\section*{Cost-optimal number of layers in a vertical HfO$_2$ crosspoint stack}

\subsection*{1. Model and conventions}

A stack has $L$ horizontal electrode planes, pierced by vertical pillars. An HfO$_2$ film on the pillar sidewalls forms one memory cell at each crossing of a pillar with a plane. One plane with its cells is called a layer and holds $B$ bits.

Premises:
\begin{itemize}
\item Processing a stack costs $C_0+C_1L$. The shared part $C_0>0$ is paid once, the part $C_1>0$ once per layer.
\item Fatal defects are independent and Poisson distributed, with mean $a>0$ per layer. A layer is therefore good with probability $q=e^{-a}$.
\item A stack is sold if all its layers are good, and scrapped otherwise. Its yield is $q^L=e^{-aL}$.
\end{itemize}

If $M$ stacks are started, the cost is $M(C_0+C_1L)$ and the expected number of good bits is $MBLe^{-aL}$. The cost per good bit is defined as the ratio of the two:
\begin{equation}
c(L)=\frac{(C_0+C_1L)\,e^{aL}}{BL}.
\label{cost}
\end{equation}
Costs per bit are quoted below in units of $C_0/B$, and $r=C_1/C_0$ denotes the cost ratio.

\subsection*{2. The smallest model: one, two or three layers}

A minimum in the interior of the range $L=1,2,3,\dots$ needs a neighbour on each side. The smallest such minimum is at $L=2$, and the smallest model compares three stacks, $L=1,2,3$.

Take the assumed values $r=1/2$ and $a=1/4$. Equation (\ref{cost}) gives

\begin{center}
\begin{tabular}{cccc}
$L$ & stack cost$/C_0$ & yield & $Bc/C_0$ \\ \hline
1 & $3/2$ & 0.779 & $\frac{3}{2}e^{1/4}=$ 1.926 \\
2 & $2$ & 0.607 & $e^{1/2}=$ 1.649 \\
3 & $5/2$ & 0.472 & $\frac{5}{6}e^{3/4}=$ 1.764
\end{tabular}
\end{center}

The order follows without decimals from the ratios
\begin{equation}
\frac{c(2)}{c(1)}=\frac{2}{3}\,e^{1/4}<1,\qquad
\frac{c(3)}{c(2)}=\frac{5}{6}\,e^{1/4}>1,
\end{equation}
because $(6/5)^4<e<(3/2)^4$. Two layers are cheapest. The second layer spreads the shared cost over more bits, and this gain outweighs the yield loss. For the third layer the balance is reversed.

\subsection*{3. The general optimum}

Extend $c(L)$ to real $L>0$. The logarithmic derivative is
\begin{equation}
\frac{d\ln c}{dL}=\frac{C_1}{C_0+C_1L}+a-\frac1L
=a-\frac{C_0}{L(C_0+C_1L)}.
\label{slope}
\end{equation}
The last fraction falls steadily from infinity to zero as $L$ grows. The slope therefore changes sign once, from negative to positive, and $c$ has a single minimum $L_*$. There
\begin{equation}
aL_*(C_0+C_1L_*)=C_0,
\label{stationary}
\end{equation}
which is the quadratic $aC_1L_*^2+aC_0L_*-C_0=0$. Its positive root is
\begin{equation}
L_*=\frac{\sqrt{C_0^2+4C_0C_1/a}-C_0}{2C_1}.
\label{optimum}
\end{equation}

\textbf{Check on the small model.} With $r=1/2$ and $a=1/4$, equation (\ref{optimum}) gives
\begin{equation}
L_*=\frac{\sqrt{1+8}-1}{1}=2.
\end{equation}
The real-valued minimum falls on the integer found by comparing the three stacks, so no rounding enters.

\textbf{Minimum cost.} Equation (\ref{stationary}) replaces $C_0+C_1L_*$ by $C_0/(aL_*)$ in (\ref{cost}):
\begin{equation}
c(L_*)=\frac{C_0\,e^{aL_*}}{aBL_*^2}.
\end{equation}
For the small model this is $e^{1/2}C_0/B$, the middle entry of the table.

\subsection*{4. What the optimum balances}

Let $s$ be the shared fraction of the stack cost at the optimum. Equation (\ref{stationary}) states that
\begin{equation}
s=\frac{C_0}{C_0+C_1L_*}=aL_*.
\label{share}
\end{equation}
The mean number of fatal defects in the optimal stack equals the shared fraction of its cost. The yield at the optimum is $e^{-s}$ and lies between $e^{-1}$ and 1. In the small model half of the cost is shared, $s=1/2$, and the yield is $e^{-1/2}$.

Define $k=C_1/(aC_0)$. Inserting $L_*=s/a$ in (\ref{share}) gives $ks^2+s-1=0$, hence
\begin{equation}
s=\frac{2}{1+\sqrt{1+4k}}.
\label{sk}
\end{equation}
The fraction $s$ falls from 1 to 0 as $k$ rises from zero to infinity. Since $1-s=ks^2$, the optimum has two equivalent forms:
\begin{equation}
L_*=s\,\frac1a=\sqrt{1-s}\,\sqrt{\frac{C_0}{aC_1}}.
\label{twoforms}
\end{equation}
The limits follow:
\begin{itemize}
\item Shared cost dominates at the optimum: $k\to0$, $s\to1$, and $aL_*\to1$. The optimum tends to $1/a$.
\item Layer cost dominates at the optimum: $k\to\infty$, $s\to0$, and the ratio of $L_*$ to $\sqrt{C_0/(aC_1)}$ tends to 1.
\end{itemize}
Both prefactors in (\ref{twoforms}) are below 1 for finite $k>0$. Each limiting expression therefore exceeds the true optimum.

The plot below shows $L_*$ and the two limiting expressions against the defect mean $a$, at a fixed, assumed cost ratio $C_1/C_0=$ 0.02. The optimum approaches $1/a$ at large $a$ and the square root at small $a$. The limiting expressions cross at $k=1$, where the optimum lies clearly below both.

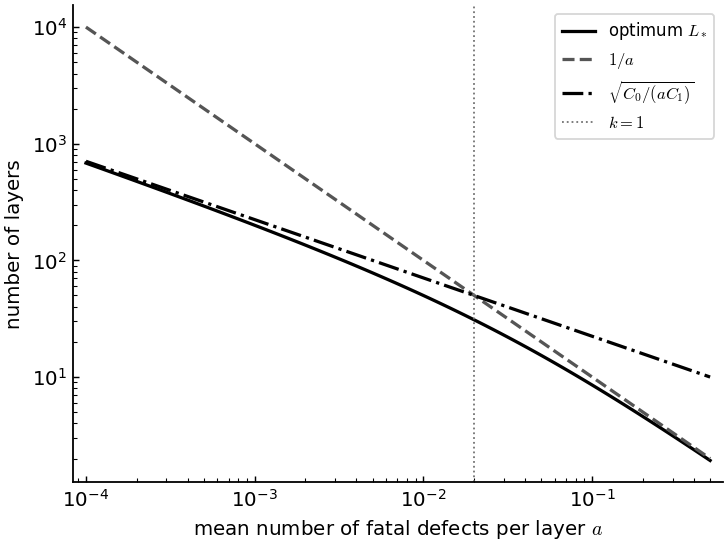

\subsection*{5. Both limits with two layers}

The small model can be carried from one limit to the other while its optimum stays at two layers. Setting $L_*=2$ in (\ref{stationary}) fixes the defect mean for each cost ratio:
\begin{equation}
a=\frac{1}{2(1+2r)}.
\end{equation}
Along this family the two limiting expressions are
\begin{equation}
\frac1a=2+4r,\qquad \sqrt{\frac{C_0}{aC_1}}=\sqrt{4+\frac2r}.
\end{equation}
The first tends to 2 for $r\to0$, the second for $r\to\infty$. Three assumed cost ratios give

\begin{center}
\begin{tabular}{cccc}
$r$ & $L_*$ & $1/a$ & $\sqrt{C_0/(aC_1)}$ \\ \hline
0.01 & 2 & 2.04 & 14.3 \\
0.5 & 2 & 4 & 2.83 \\
50 & 2 & 202 & 2.01
\end{tabular}
\end{center}

In the first row $1/a$ is close to the optimum, in the last row the square root is. In the middle row both are too large.

\subsection*{6. Whole layers}

For integer $L$ the effect of one more layer is, from (\ref{cost}),
\begin{equation}
\frac{c(L+1)}{c(L)}=\frac{e^a}{1+D(L)},\qquad
D(L)=\frac{1}{L\,[1+r(L+1)]}.
\label{step}
\end{equation}
The added layer lowers the cost per good bit if $D(L)>e^a-1$. Since $D$ falls with $L$, a layer that fails to pay is followed by layers that also fail to pay. The equation $D(x)=e^a-1$ has the positive root
\begin{equation}
x=\frac{\sqrt{(1+r)^2+4r/(e^a-1)}-(1+r)}{2r},
\label{integer}
\end{equation}
and the best whole number of layers is $x$ rounded up. If $x$ is itself an integer, $x$ and $x+1$ layers cost the same per good bit.

For the small model $x=$ 1.55, which rounds up to 2. This extends the comparison of three stacks to all $L$: every stack of four or more layers is dearer than the stack of three.

\subsection*{7. A tall HfO$_2$ stack}

Now take a model stack with the assumed values $C_1/C_0=$ 0.02 and $a=$ 0.005. The results belong to this model.

\begin{itemize}
\item The control parameter is $k=$ 4.0, and (\ref{optimum}) gives $L_*=$ 78.08.
\item Equation (\ref{integer}) gives $x=$ 77.58, so the best whole number is 78 layers.
\item At $L_*$ the shared fraction of the cost is $s=$ 0.390, and the yield is $e^{-s}=$ 0.677.
\end{itemize}

The neighbouring stacks confirm the integer optimum:

\begin{center}
\begin{tabular}{cc}
$L$ & $Bc/C_0$ \\ \hline
77 & 0.0484782 \\
78 & 0.0484753 \\
79 & 0.0484774
\end{tabular}
\end{center}

The limiting expressions give $1/a=$ 200 and $\sqrt{C_0/(aC_1)}=$ 100 layers. Building the first number of layers raises the cost per good bit by 40.2\% above that of the best whole number, and building the second raises it by 2.03\%. For these parameters neither limiting expression locates the minimum.

\subsection*{8. Why the scrap rule matters}

Change one premise: good layers of a partly defective stack can be sold, bad layers do not disturb them, and the processing cost is unchanged. For two layers the four states are

\begin{center}
\begin{tabular}{lccc}
state & probability & bits, scrap rule & bits, layer sale \\ \hline
both good & $q^2$ & $2B$ & $2B$ \\
first good, second bad & $q(1-q)$ & 0 & $B$ \\
first bad, second good & $q(1-q)$ & 0 & $B$ \\
both bad & $(1-q)^2$ & 0 & 0
\end{tabular}
\end{center}

The expected number of good bits is $2Bq^2$ under the scrap rule and $2Bq^2+2Bq(1-q)=2Bq$ under layer sale. For $L$ layers the latter becomes $BLq$ by linearity of the mean, and the cost per good bit is
\begin{equation}
c_{\mathrm{sale}}(L)=\frac{e^a}{B}\left(\frac{C_0}{L}+C_1\right).
\end{equation}
This falls with every added layer and has no minimum at finite $L$. Within the model, the finite optimum comes from the rule that one bad layer condemns the whole stack.

\subsection*{9. Exercises with answers}

\textbf{1.} Keep $r=1/2$. For which $a$ is $L=2$ the single best whole number?

\emph{Answer.} Equation (\ref{step}) gives $D(1)=1/2$ and $D(2)=1/5$. The second layer must pay and the third must not, so $1/5<e^a-1<1/2$, or
\begin{equation}
\ln\frac65<a<\ln\frac32.
\end{equation}
Numerically, $a$ lies between 0.182 and 0.405. In terms of the layer yield the window is $2/3<q<5/6$.

\textbf{2.} The defect mean $a$ is halved at fixed costs. By what factor does $L_*$ grow?

\emph{Answer.} Halving $a$ doubles $k$, and $s$ falls by (\ref{sk}). The first form in (\ref{twoforms}) then bounds the factor from above by 2, and the second bounds it from below by $\sqrt2$. For the tall stack of section 7, $L_*$ rises to 118.6, a factor of 1.52.

\textbf{3.} The shared steps succeed with a probability $Y_0$ that does not depend on $L$, independently of the layers. Where is the optimum?

\emph{Answer.} The yield becomes $Y_0e^{-aL}$, and $c(L)$ is multiplied by $1/Y_0$ for every $L$. The minimum cost rises by this factor, and $L_*$ is unchanged.